COMPRESSION HEATING WHEN A HYDROGEN DELIVERY LINE IS FILLED

PROBLEM

A rigid, closed delivery line of volume V contains hydrogen at pressure P_i and temperature T_i. A valve connects it to a hydrogen supply held at pressure P_s and temperature T_s. The valve is opened, and it is closed again when the line pressure has reached P_f, where P_i < P_f ≤ P_s. No heat leaves the gas during the fill.

(a) Find the amount of hydrogen admitted.
(b) Find the temperature T_f of the mixed gas at the end of the fill.
(c) Find how the temperature changes during the fill, its bounds, and its value for an initially evacuated line.
(d) Find the temperature of the gas first present if it does not mix with the entering gas.
(e) Find the pressure after the closed line has cooled.
(f) Evaluate the results for a fill from 1 bar to 100 bar.

CONVENTIONS AND PREMISES

Pressures are absolute and temperatures are thermodynamic temperatures. Amounts n are in moles, and R is the molar gas constant. Work done on a system and heat supplied to it are positive. The molar heat capacities at constant volume and constant pressure are c_v and c_p, and γ = c_p/c_v.

Premise 1. Hydrogen is modelled as an ideal gas with constant heat capacities. The ratio γ > 1 is an assumed parameter of this model.

Premise 2. The line is rigid and does not leak. During the fill no heat passes between the gas and the walls or the valve.

Premise 3. The supply gas stays at P_s and T_s until it reaches the valve. Its kinetic energy there is set to zero, and so are differences in gravitational energy.

Premise 4. At the end of the fill the gas in the line is at rest and has the uniform pressure P_f. For the temperature in (b) it is also mixed to a uniform temperature.

For an ideal gas c_p − c_v = R. Together with c_p = γ c_v this gives

   c_v = R/(γ − 1),   c_p = γR/(γ − 1).

The molar internal energy is written u = c_v T. An additive constant u₀ in u would contribute n_f u₀ to the final energy and (n_i + Δn) u₀ to the initial energy of the same gas. These contributions are equal because n_f = n_i + Δn, so the constant cancels and may be set to zero.

SOLUTION

(a) Amount admitted

Step 1: choose a closed system.
Let n_i be the amount in the line before the fill and Δn the amount that will enter. The system consists of both portions together. No matter crosses its boundary, so the first law for a closed system applies.

Before the valve opens, the portion Δn is on the supply side at P_s and T_s. Its volume there is

   V_s = Δn R T_s/P_s.

Step 2: find the work.
The remaining supply gas pushes this portion through the valve at the constant pressure P_s. The volume of the portion on the supply side shrinks from V_s to zero. The work done on the system is therefore

   W = P_s V_s = Δn R T_s.

The walls of the line do not move and do no work.

Step 3: apply the first law.
Let U_i and U_f be the internal energies of the gas in the line before and after the fill. The initial energy of the whole system is U_i + Δn c_v T_s, and its final energy is U_f. The system is at rest in both states, so the kinetic energy of the jet behind the valve does not enter the difference. With Q = 0,

   U_f − (U_i + Δn c_v T_s) = Δn R T_s,

   U_f − U_i = Δn (c_v + R) T_s = Δn c_p T_s.      (1)

Each mole thus brings in its enthalpy c_p T_s, which is its internal energy c_v T_s plus the flow work R T_s. The supply pressure has cancelled.

Step 4: express the internal energy by the pressure.
A volume element dV at local temperature T contains the amount P dV/(RT). Its internal energy is

   c_v T · P dV/(RT) = P dV/(γ − 1).

The local temperature cancels. Integration over the line at uniform pressure gives

   U = PV/(γ − 1).      (2)

This holds for any temperature distribution along the line.

Step 5: combine.
Inserting (2) and c_p = γR/(γ − 1) into (1) gives

   (P_f − P_i)V/(γ − 1) = Δn γ R T_s/(γ − 1).

Multiplication by (γ − 1) and division by γRT_s give

   Δn = (P_f − P_i)V/(γ R T_s).      (3)

Equation (3) does not require mixing, because neither (1) nor (2) does.

(b) Temperature of the mixed gas

Step 1: add the amounts.
The initial amount follows from the ideal-gas law, n_i = P_i V/(R T_i). With (3),

   n_f = n_i + Δn = (V/R) [P_i/T_i + (P_f − P_i)/(γT_s)].      (4)

Step 2: apply the ideal-gas law to the final state.
Since the mixed gas has one temperature, P_f V = n_f R T_f. Hence

   T_f = P_f V/(n_f R) = P_f / [P_i/T_i + (P_f − P_i)/(γT_s)].

Step 3: simplify.
Multiplying numerator and denominator by γT_s gives

   T_f = γT_s P_f / [P_f − P_i + P_i γT_s/T_i].

Dividing numerator and denominator by P_f gives the result:

   T_f = γT_s / [1 + (P_i/P_f)(γT_s/T_i − 1)].      (5)

The volume of the line has cancelled. If the gas becomes mixed after the valve has closed but before heat is lost, U and V stay fixed during mixing. By (2) the pressure then stays at P_f, and (5) still gives the mixed temperature.

Check at zero fill: for P_f = P_i the denominator of (5) is γT_s/T_i, so T_f = T_i, as required when no gas enters.

(c) Course of the temperature, bounds and evacuated line

Step 1: set up the differential equation.
Suppose now that the gas is mixed at every stage of the fill. Let P, n and T be its instantaneous pressure, amount and temperature. Applied to a small pressure increase dP, equation (3) becomes

   dn = V dP/(γRT_s).

The logarithmic differential of T = PV/(nR) at constant V is

   dT/T = dP/P − dn/n.

With n = PV/(RT), the last term is

   dn/n = [V dP/(γRT_s)] · [RT/(PV)] = [T/(γT_s)] dP/P.

Therefore

   dT/dP = (T/P) [1 − T/(γT_s)].      (6)

Step 2: read off the direction.
The sign of the bracket determines the sign of dT/dP. The gas warms while T < γT_s and cools while T > γT_s. At T = γT_s its temperature remains constant. If T_i = T_s, then T_i < γT_s because γ > 1, and the fill starts with warming.

Step 3: solve the equation.
Set y = 1/T and x = ln(P/P_i). Then dy/dx = −(1/T²) dT/dx, and (6) gives

   dy/dx = −y + 1/(γT_s).

This is a linear equation with constant coefficients. Its solution with y = 1/T_i at x = 0 is

   y = 1/(γT_s) + [1/T_i − 1/(γT_s)] e^(−x).

Since e^(−x) = P_i/P, the solution at P = P_f can be written as

   1/T_f = (P_i/P_f)(1/T_i) + (1 − P_i/P_f)(1/(γT_s)).      (7)

Multiplying (7) by γT_s and taking the reciprocal gives (5). The differential treatment and the overall balance agree.

Step 4: find the bounds.
For 0 < P_i < P_f both weights in (7) are positive and their sum is 1. Thus 1/T_f is a weighted mean of 1/T_i and 1/(γT_s), and T_f lies between T_i and γT_s. For T_i < γT_s the mixed temperature cannot exceed γT_s, however large P_f/P_i is.

Step 5: take the evacuated limit.
Let P_i → 0 at fixed T_i, T_s and P_f. The second term in the denominator of (5) vanishes, so

   T_f → γT_s.      (8)

The energy balance gives the same value directly. With n_i = 0, all gas in the line has entered through the valve, and (1) reads n_f c_v T_f = n_f c_p T_s. The temperature rise (γ − 1)T_s = RT_s/c_v is the flow work per mole divided by c_v.

(d) Gas first present, without mixing

Step 1: state the additional premise.
The gas first present now remains together as a plug at the closed end. It exchanges neither matter nor heat with the entering gas. It is compressed reversibly, with a uniform pressure equal to the line pressure.

Step 2: write the first law for the plug.
Let V_p = n_i RT/P be the volume of the plug. With no heat supplied,

   n_i c_v dT = −P dV_p.

Differentiation of V_p gives

   P dV_p = n_i R dT − n_i RT dP/P.

Insertion and division by n_i give

   (c_v + R) dT = RT dP/P.

Since c_v + R = c_p and R/c_p = (γ − 1)/γ,

   dT/T = [(γ − 1)/γ] dP/P.

Step 3: integrate from the initial to the final state.

   T_plug = T_i (P_f/P_i)^((γ − 1)/γ).      (9)

Unlike the mixed temperature, T_plug grows without bound as P_f/P_i increases, within the constant-heat-capacity model.

Step 4: relate this case to T_f.
Let ⟨T⟩ be the mean temperature of all gas in the line, weighted by amount. Then U_f = n_f c_v⟨T⟩. Equation (2) gives U_f = P_f V/(γ − 1) = c_v P_f V/R, so

   ⟨T⟩ = P_f V/(n_f R) = T_f.

Equation (5) therefore gives the mean temperature even when the gas is unmixed. It gives the temperature at every point of the line when the gas is mixed.

(e) Pressure after cooling

Step 1: use the constant amount.
After the fill the valve is closed, and the gas is now allowed to exchange heat with the walls until it has the uniform temperature T_w. The amount n_f and the volume V are unchanged. The ideal-gas law gives P/T = n_f R/V in both states, so the final pressure is

   P_w = P_f T_w/T_f.      (10)

Step 2: take equal initial, supply and wall temperatures.
For T_i = T_s = T_w, equation (5) gives

   T_w/T_f = [1 + (γ − 1)P_i/P_f]/γ.

Hence

   P_w = [P_f + (γ − 1)P_i]/γ,

   P_f − P_w = (γ − 1)(P_f − P_i)/γ.      (11)

Step 3: draw the consequence for a leak test.
The pressure falls by the amount in (11) although no gas has escaped. A fall in pressure during cooling is thus not by itself evidence of a leak. At uniform temperature the amount in the line is n = PV/(RT), so a loss of gas is shown by a fall in P/T.

(f) Numerical illustration

The model hydrogen line is filled from P_i = 1 bar to P_f = 100 bar. The initial gas and the supply are at T_i = 300 K and T_s = 300 K, and the walls after cooling are at T_w = T_s. The assumed heat-capacity ratio is γ = 1.4.

Amounts per unit volume of line:

   Initially present:   n_i/V = P_i/(RT_i) = 40.1 mol/m³
   Admitted, from (3):  Δn/V = 2835.0 mol/m³
   Finally present:     n_f/V = 2875.1 mol/m³

Mixed temperature, from (5):

   T_f = (1.4 × 300 K) / [1 + (1/100)(1.4 × 300/300 − 1)]
       = 418.3 K.

The mixed gas has warmed by 118.3 K. For an initially evacuated line, (8) gives 420.0 K. The gas first present in the line lowers the final mixed temperature by 1.7 K relative to that limit.

Without mixing, (9) gives T_plug = 1118 K for the gas first present. This is higher than the mixed temperature, which is the mean over all the gas in the line.

The plot below shows both temperatures against the final pressure P_f, with P_i = 1 bar, T_i = T_s = 300 K and γ = 1.4 held fixed. The mixed temperature levels off below γT_s, whereas T_plug crosses this value and keeps rising.

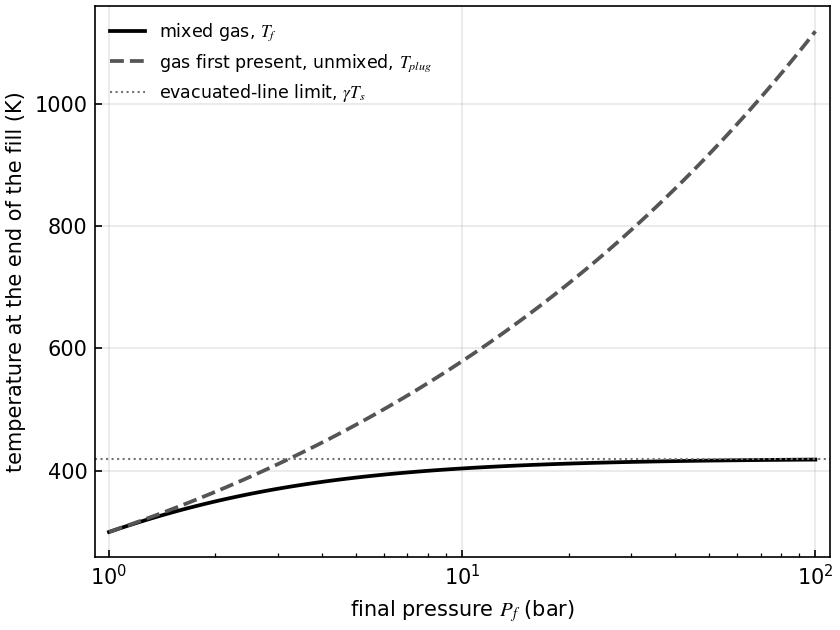

After the closed line has cooled to 300 K, (10) gives P_w = 71.7 bar. The pressure has fallen by 28.3 bar without any leak.

Result for the model line: T_f = 418.3 K at 100 bar when the gas is mixed.